# Decay length of an Sb tail in Si when Sb segregates to the sputtered surface

## Question

I am modelling the trailing edge of a dilute Sb profile in Si, sputtered with Ar⁺. The model has a mixed zone of constant thickness $w$, which moves inward with the surface. Its outermost layer, of thickness $a$, has a uniform Sb concentration $c_s$. The rest of the zone, of thickness $w-a$, has a uniform concentration $c_b$. Segregation is fast enough to hold the ratio

$$K=\frac{c_s}{c_b}$$

constant during erosion. My assumed parameters are $w$ = 4 nm, $a$ = 0.3 nm and $K$ = 20.

Sputtering has no further preference: eroding a thickness $dz$ removes $c_s\,dz$ Sb atoms per unit area. I count $z$ from the point beyond which the Si entering the zone from below contains no Sb. Over what eroded depth $L$ does $c_s$ fall by a factor $e$?

## Answer

The decay length is $L=a+(w-a)/K$, which is 0.485 nm for your parameters. A tempting shortcut gives $w/K$ instead, because $K$ changes its meaning halfway through.

### Wrong attempt: do not use this result

Let $\bar c$ be the mean Sb concentration of the zone. The Sb content per unit area is then

$$N=w\,\bar c .$$

The surface is enriched by $K$, so

$$c_s=K\,\bar c .$$

No Sb enters from below, and erosion removes Sb at the surface concentration:

$$\frac{dN}{dz}=-c_s\quad\Rightarrow\quad \frac{d\bar c}{dz}=-\frac{K}{w}\,\bar c .$$

This is an exponential with decay length

$$L_{\text{wrong}}=\frac{w}{K},$$

or 0.200 nm for the assumed parameters.

### The symptom

The outermost layer is part of the zone, so its content cannot exceed the total: $a\,c_s\le N$. For an exponential tail, $dN/dz=-N/L$. Comparison with $dN/dz=-c_s$ gives $L=N/c_s$, and therefore

$$L\ge a .$$

The attempt violates this bound: it gives 0.200 nm, while the layer is 0.3 nm thick.

The same contradiction appears in the concentrations. If $c_s=K\bar c$, the Sb left for the rest of the zone requires

$$\frac{c_b}{\bar c}=\frac{w-aK}{w-a},$$

which equals −0.541 here. A negative concentration is impossible.

### The faulty line

The faulty line is $c_s=K\bar c$. The value $K$ = 20 was defined as surface over **subsurface** concentration, but this line uses it as surface over **mean** concentration. The mean includes the enriched layer, so for $K\neq1$ it differs from $c_b$. The content $N=w\bar c$ and the balance $dN/dz=-c_s$ are both correct.

### The mended derivation

Keep $c_s=Kc_b$ throughout and add the contents of the two parts:

$$N=a\,c_s+(w-a)\,c_b=\left[a+\frac{w-a}{K}\right]c_s .$$

The bracket is constant, so the balance $dN/dz=-c_s$ becomes

$$\left[a+\frac{w-a}{K}\right]\frac{dc_s}{dz}=-c_s .$$

Its solution is

$$c_s(z)=c_s(0)\,e^{-z/L},\qquad \boxed{L=a+\frac{w-a}{K}} .$$

Three limits follow:

- For $K=1$, $L=w$.
- For $K\to\infty$, $L\to a$, in agreement with the bound above.
- For antisegregation, $K<1$, the difference $L-w=(w-a)(1/K-1)$ is positive, so the tail is longer than $w$.

You can also work with the mean concentration, provided that you convert the enrichment factor first:

$$K_m=\frac{c_s}{\bar c}=\frac{Kw}{aK+w-a} .$$

For your parameters $K_m$ is 8.25, not 20. With this factor, $w/K_m$ gives the boxed result again.

### Size of the error

Subtracting the two expressions gives

$$L-L_{\text{wrong}}=a\left(1-\frac1K\right).$$

The absolute error does not depend on $w$. The slip makes the tail too short for $K>1$ and too long for $K<1$.

The plot below shows both decay lengths against $K$, with $w$ = 4 nm and $a$ = 0.3 nm held fixed. The curves cross at $K=1$, where both equal $w$. At large $K$ the mended result levels off at $a$, whereas the wrong one falls below this bound once $K$ exceeds $w/a$ = 13.3.

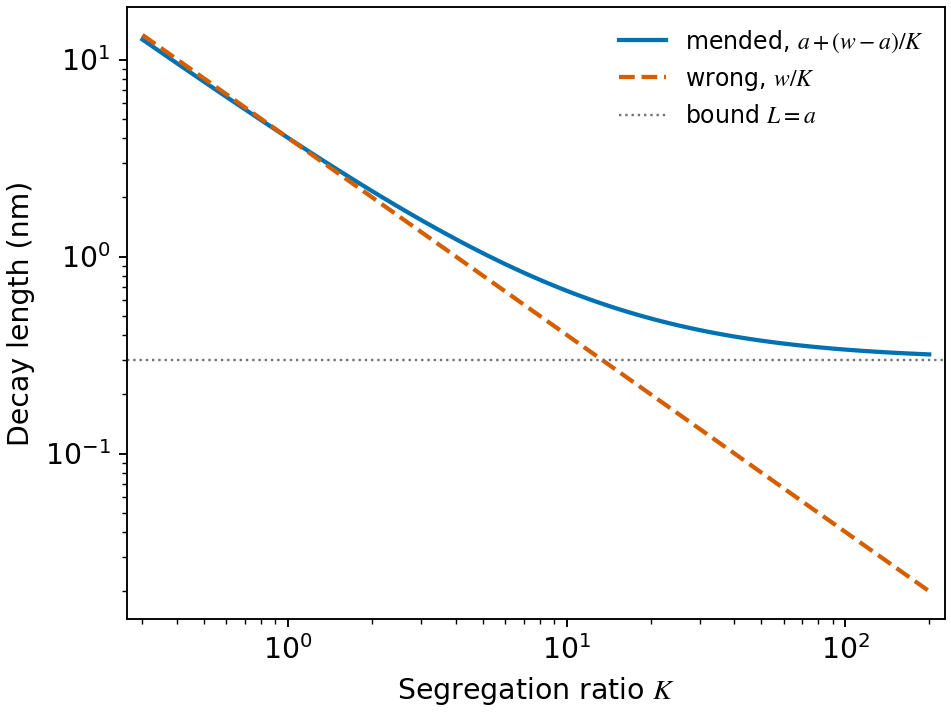

| Quantity | Wrong attempt | Mended derivation |
|---|---:|---:|
| Decay length (nm) | 0.200 | 0.485 |
| Eroded depth for a tenfold drop, $L\ln 10$ (nm) | 0.461 | 1.12 |

The wrong decay length is too short by 0.285 nm, or 58.8 % of the correct value. These numbers belong to the model with your assumed $w$, $a$ and $K$.